Dear colleague,

Four line positions of a frozen-planet series in Li⁺ determine the action, the two stability angles and the Maslov index of the underlying orbit, and a fifth tests the result. I shall derive the quantisation rule, invert it, and follow two kinds of error through the inversion: that of the readings, and that left because a Gaussian beam is an approximate solution.

### The data

I take an infinitely heavy nucleus of charge $Z=3$ and put the energy zero at complete break-up. In atomic units the Hamiltonian of electrons $a$ and $b$ is

$$H=\frac{\mathbf p_a^2+\mathbf p_b^2}{2}-\frac{Z}{r_a}-\frac{Z}{r_b}+\frac{1}{|\mathbf r_a-\mathbf r_b|}.$$

By the frozen-planet orbit I mean a collinear periodic orbit with both electrons on the same side of the nucleus, the inner one bouncing off the nucleus and the outer one staying near a fixed distance. Its stability is a premise. At zero total angular momentum a state has three labels: $n$ for motion along the orbit, $l$ for the radial vibration about it, and $k$ for bending.

The positions below are made for this exercise and rounded as data would be. Each has an independent standard error $\sigma$ = 0.02 meV, and the labels are part of the data. What I infer from them belongs to the model and is no statement about the real ion.

| Line $i$ | $n$ | $l$ | $k$ | $E_i$ (meV) |
|---|---|---|---|---|
| 1 | 20 | 0 | 0 | -340.85 |
| 2 | 30 | 0 | 0 | -156.30 |
| 3 | 20 | 1 | 0 | -336.23 |
| 4 | 20 | 0 | 1 | -315.81 |
| 5 | 25 | 1 | 1 | -206.74 |

### A beam that closes on itself

I keep $\hbar$ visible for the construction. Let $S(E)$ be the action $\oint \mathbf p\cdot d\mathbf r$ of one turn, summed over both electrons, let $I=S/2\pi$, and let $\theta$ be the angle conjugate to $I$. The model assumes that near the orbit, with the collisions regularised, there are transverse canonical pairs $q_j,p_j$ in which

$$H=h(I)+\frac12\sum_j\left[p_j^2+K_j(I,\theta)\,q_j^2\right]+W. \tag{1}$$

All coefficients are smooth and periodic in $\theta$, and $W$ is polynomially bounded and at least cubic in the transverse variables. The frequency is $\Omega=h'(I)>0$ and the period is $T=2\pi/\Omega=dS/dE$. On quantisation $I$ becomes $-i\hbar\partial_\theta$, with symmetric ordering. The longitudinal motion loses the Maslov phase $\pi\mu/2$ per turn, with $\mu$ an integer, so a single-valued wave requires $\psi(\theta+2\pi)=e^{i\pi\mu/2}\psi(\theta)$.

Choose the number $I$ so that $h(I)=E$, put $\tau=\theta/\Omega$, and try

$$\psi=e^{iI\theta/\hbar}\prod_j u_j(q_j,\tau).$$

Acting on the product, $h$ becomes $h(I-i\hbar\partial_\theta)=E-i\hbar\partial_\tau+O(\hbar^2)$. For a beam of width $\hbar^{1/2}$, the terms of order $\hbar$ in $(H-E)\psi$ cancel if each factor obeys

$$i\hbar\,\partial_\tau u=-\frac{\hbar^2}{2}\partial_q^2u+\frac12K(\tau)q^2u. \tag{2}$$

The orbit is elliptic if each classical equation $\ddot w+Kw=0$ has a complex solution with $w(\tau+T)=e^{i\nu}w(\tau)$, where $\nu$ is real and $e^{i\nu}\neq\pm1$. Write $w=\rho e^{i\varphi}$. The Wronskian $\rho^2\dot\varphi$ is a nonzero constant, which I make equal to 1 by rescaling $w$ and, if necessary, conjugating it. Then $\rho$ is periodic and

$$\ddot\rho+K\rho=\rho^{-3},\qquad \nu=\int_0^T\frac{d\tau}{\rho^2}.$$

This integral fixes my convention: the stability angle $\nu$ is the whole accumulated phase, not reduced modulo $2\pi$.

With $\xi=q/(\sqrt\hbar\,\rho)$, the substitution $u=\rho^{-1/2}e^{i\dot\rho q^2/2\hbar\rho}\chi(\xi,\varphi)$ turns (2) into $i\partial_\varphi\chi=\tfrac12(-\partial_\xi^2+\xi^2)\chi$, a stationary oscillator. In terms of Hermite polynomials $H_m$,

$$u_m=\rho^{-1/2}H_m(\xi)\exp\left[-\frac{\xi^2}{2}+\frac{i\dot\rho\,q^2}{2\hbar\rho}-i\left(m+\tfrac12\right)\varphi\right].$$

After one turn $u_m$ returns multiplied by $e^{-i(m+1/2)\nu}$, while the longitudinal factor gains $e^{iS/\hbar}$. The beam therefore closes if

$$S(E)=2\pi\hbar\left(n+\frac\mu4\right)+\hbar\sum_j\left(m_j+\tfrac12\right)\nu_j. \tag{3}$$

At fixed $m_j$, each factor $q_j$ or $p_j$ acting on the beam contributes $\hbar^{1/2}$ to the norm. Thus $W$ leaves a term of order $\hbar^{3/2}$, and the curvature of $h$ and the dependence of $K_j$ on $I$ leave terms of order $\hbar^2$. The normalised beam is a quasimode with residual

$$\delta=\|(H-E)\psi\|=O(\hbar^{3/2}).$$

### What the residual guarantees

For self-adjoint $H$, the spectral theorem assigns to $\psi$ a probability distribution $P$ on the spectrum, with

$$\delta^2=\int(\lambda-E)^2\,dP(\lambda). \tag{4}$$

If the whole spectrum were farther than $\delta$ from $E$, the integral would exceed $\delta^2$. So **a point of the spectrum lies within $\delta$ of $E$**, and it is an eigenvalue if the spectrum in that interval is discrete.

Equation (4) also shows that the weight at distances $g$ or more from $E$ is at most $\delta^2/g^2$. Suppose one eigenvalue lies nearer than $g$, with projector $\Pi$ on its eigenspace, and the rest of the spectrum does not. Then

$$\|\psi-\Pi\psi\|\le\frac{\delta}{g}. \tag{5}$$

This bound cannot be improved. For two levels at $E$ and $E+g$, the state $(\cos\eta,\sin\eta)$ has $\delta=g|\sin\eta|$ and attains it. Nor can the gap be dispensed with: an equal mixture of levels at $E\pm\delta$ has residual $\delta$, yet keeps half its weight in each, however small $\delta$ is.

For Li⁺ the condition of discreteness fails. By the Hunziker–van Winter–Zhislin theorem, the continuum starts at the ground-state energy of Li²⁺, which is $-Z^2/2$ hartree, or −122.5 eV. All five lines lie above it, so (4) guarantees no bound state there. Two other consequences of (4) survive. The Cauchy–Schwarz inequality puts the centroid of $P$ within $\delta$ of $E$, and $\cos x\ge1-x^2/2$ gives

$$\left|\langle\psi|e^{-iHt/\hbar}|\psi\rangle\right|\ge1-\frac{\delta^2t^2}{2\hbar^2}. \tag{6}$$

I take each listed position to be a reading of the centroid of its beam. It then differs from the energy in (3) by the reading error plus a shift of at most $\delta$.

### Inverting the rule

The scaling $\mathbf r\to\kappa\mathbf r$, $\mathbf p\to\kappa^{-1/2}\mathbf p$, $t\to\kappa^{3/2}t$ maps Coulomb orbits into orbits, with $E\to E/\kappa$ and $S\to\kappa^{1/2}S$. It changes the linearised return map by a similarity transformation, so the stability angles do not depend on energy. Hence $S=2\pi s/\sqrt{-E}$ with a constant $s$.

There is one radial mode, with angle $\nu_r$. I treat the bending angle as the polar radius of two equivalent transverse coordinates, each with stability angle $\nu_b$. Their states of zero angular momentum about the axis have $m_1+m_2=2k$, so together they contribute $(2k+1)\nu_b$. With $\hbar=1$ and $\gamma=\nu/2\pi$, equation (3) becomes

$$E=-\frac{s^2}{N^2},\qquad N=n+\frac\mu4+\left(l+\tfrac12\right)\gamma_r+(2k+1)\gamma_b. \tag{7}$$

Measuring lengths in units of $1/|E|$ replaces $\hbar$ by $\sqrt{-E}=s/N$. The premise of small $\hbar$ therefore means large $N$ at fixed $l$ and $k$.

The quantities $y_i=(-E_i)^{-1/2}=N_i/s$, with $E_i$ in hartree, are linear in the labels. Let $n_i$ be the label $n$ of line $i$, and put $M=n_2-n_1$. Differences of the first four lines give

$$s=\frac{M}{y_2-y_1},\qquad \gamma_r=s(y_3-y_1),\qquad \gamma_b=\frac s2(y_4-y_1),$$

and substituting these into line 1 gives

$$\frac\mu4=s\left(2y_1-\frac{y_3+y_4}{2}\right)-n_1.$$

I leave $\mu$ free to be any real number here, so that its nearness to an integer becomes a test. The labels are needed: the replacement $\gamma_r\to\gamma_r+1$, $n\to n-l$, $\mu\to\mu-2$ leaves every $N$ unchanged, so energies without labels cannot fix the branch of $\nu_r$.

### How errors carry through

I work to first order in the changes $dE_i$. Since $dy=\tfrac12y^3\,dE$, it is convenient to use

$$e_i=s\,dy_i=\frac{N_i^3}{2s^2}\,dE_i,$$

the error of line $i$ expressed as an error of its quantum number. Differentiating the four inversion formulas yields

$$\frac{ds}{s}=-\frac{e_2-e_1}{M},$$

$$d\gamma_r=e_3-e_1-\frac{\gamma_r}{M}(e_2-e_1),$$

$$d\gamma_b=\frac{e_4-e_1}{2}-\frac{\gamma_b}{M}(e_2-e_1),$$

$$\frac{d\mu}{4}=(2+\Lambda)e_1-\Lambda e_2-\frac{e_3+e_4}{2},\qquad \Lambda=\frac{n_1+\mu/4}{M}.$$

Each result has the form $dX=\sum_ic_i\,dE_i$. Independent reading errors give the standard error $\sigma\left(\sum_ic_i^2\right)^{1/2}$. The shifts allowed by the residual need not be independent, so for them I use the worst case, $\delta\sum_i|c_i|$. As a model parameter I assume the residual $\delta$ = 0.5 meV for every beam.

| Parameter | Inferred value | Standard error | Bound from $\delta$ |
|---|---|---|---|
| $s$ (atomic units) | 2.3476 | 0.0005 | 0.015 |
| $\gamma_r$ | 0.1436 | 0.0009 | 0.032 |
| $\gamma_b$ | 0.4079 | 0.0005 | 0.018 |
| $\mu$ | 1.986 | 0.019 | 0.72 |

The stability angles are $\nu_r$ = 0.902 rad and $\nu_b$ = 2.563 rad. The index is within one standard error of 2, and no other integer is allowed even when the bound and three standard errors are added.

The factor $\Lambda$ = 2.05 is the lever arm of extrapolating the series back from $n_1$. Lines 1 and 2, on which it acts, supply 99 percent of the variance of $\mu$. An error in your energy zero makes all $dE_i$ equal, and the same formula gives a change in $\mu$ of −0.45 for each meV by which all positions are raised.

Because $\sum|c_i|\ge(\sum c_i^2)^{1/2}$, every bound in the table is at least $\delta/\sigma$ = 25 times its standard error. With the assumed residual, finer readings would leave most of the uncertainty in place.

### The fifth line

The label $n_5$ lies midway between $n_1$ and $n_2$, so (7) requires the combination

$$\Delta=s\left(y_5+\tfrac32y_1-\tfrac12y_2-y_3-y_4\right)$$

to vanish. With $\sigma_i=N_i^3\sigma/2s^2$, its variance from the readings is $\sigma_5^2+\tfrac94\sigma_1^2+\tfrac14\sigma_2^2+\sigma_3^2+\sigma_4^2$. The data give $\Delta$ = -0.0019 with standard error 0.0021, so they pass. This does not measure $\delta$: shifts $e_i$ that are linear in the labels amount to a change of parameters and leave $\Delta$ at zero.

### What follows for the state itself

For line 1 the inferred period is $T=dS/dE=\pi N_1^3/s^2$, or 0.127 ps. By (6), the survival amplitude stays at or above $1/2$ up to the time $\hbar/\delta$ = 1.32 ps, which is 10.3 periods.

To apply (5), consider a discrete model without the continuum, with levels at the energies (7). The nearest listed neighbour of line 1 is line 3, at a distance of 4.62 meV, which would suggest $\delta/g$ = 0.11. But (7) also contains the level with labels $(n_1-1,1,1)$, whose $N$ differs from $N_1$ by

$$D=\gamma_r+2\gamma_b-1.$$

The data give $D$ = −0.041. That level is 1.33 meV from line 1, so the guarantee (5) can be no better than 0.38. Moreover, the error formulas above combine to

$$dD=e_3+e_4-2e_1-\frac{\gamma_r+2\gamma_b}{M}(e_2-e_1),$$

and the resulting bound from $\delta$ is 0.067, larger than $|D|$. A coincidence of the two levels is therefore not excluded. Under the assumed residual, your lines fix the orbit's parameters within the tabulated bounds, but they do not establish that the beam of line 1 is close to a single eigenfunction.

Across the range $D$ = −0.041 ± 0.067 that the residual allows, the guarantee (5) is weaker than line 3 alone would suggest, and for $|D|$ below about 0.015 it says nothing at all. The curve shows $\delta/g$, cut off at the trivial bound 1, with $g$ the distance from line 1 to the level $(n_1-1,1,1)$. I hold $\delta$ at 0.5 meV and keep $s$ and $N_1$ at their inferred values.

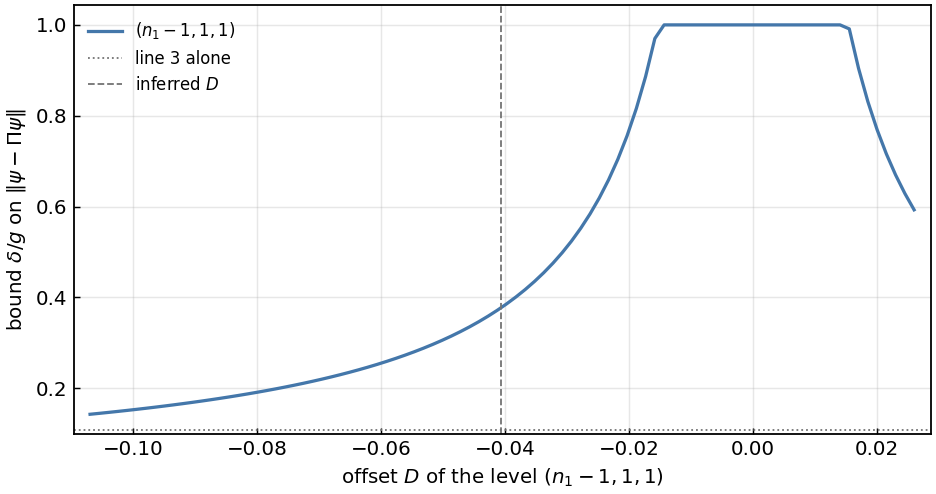

With best regards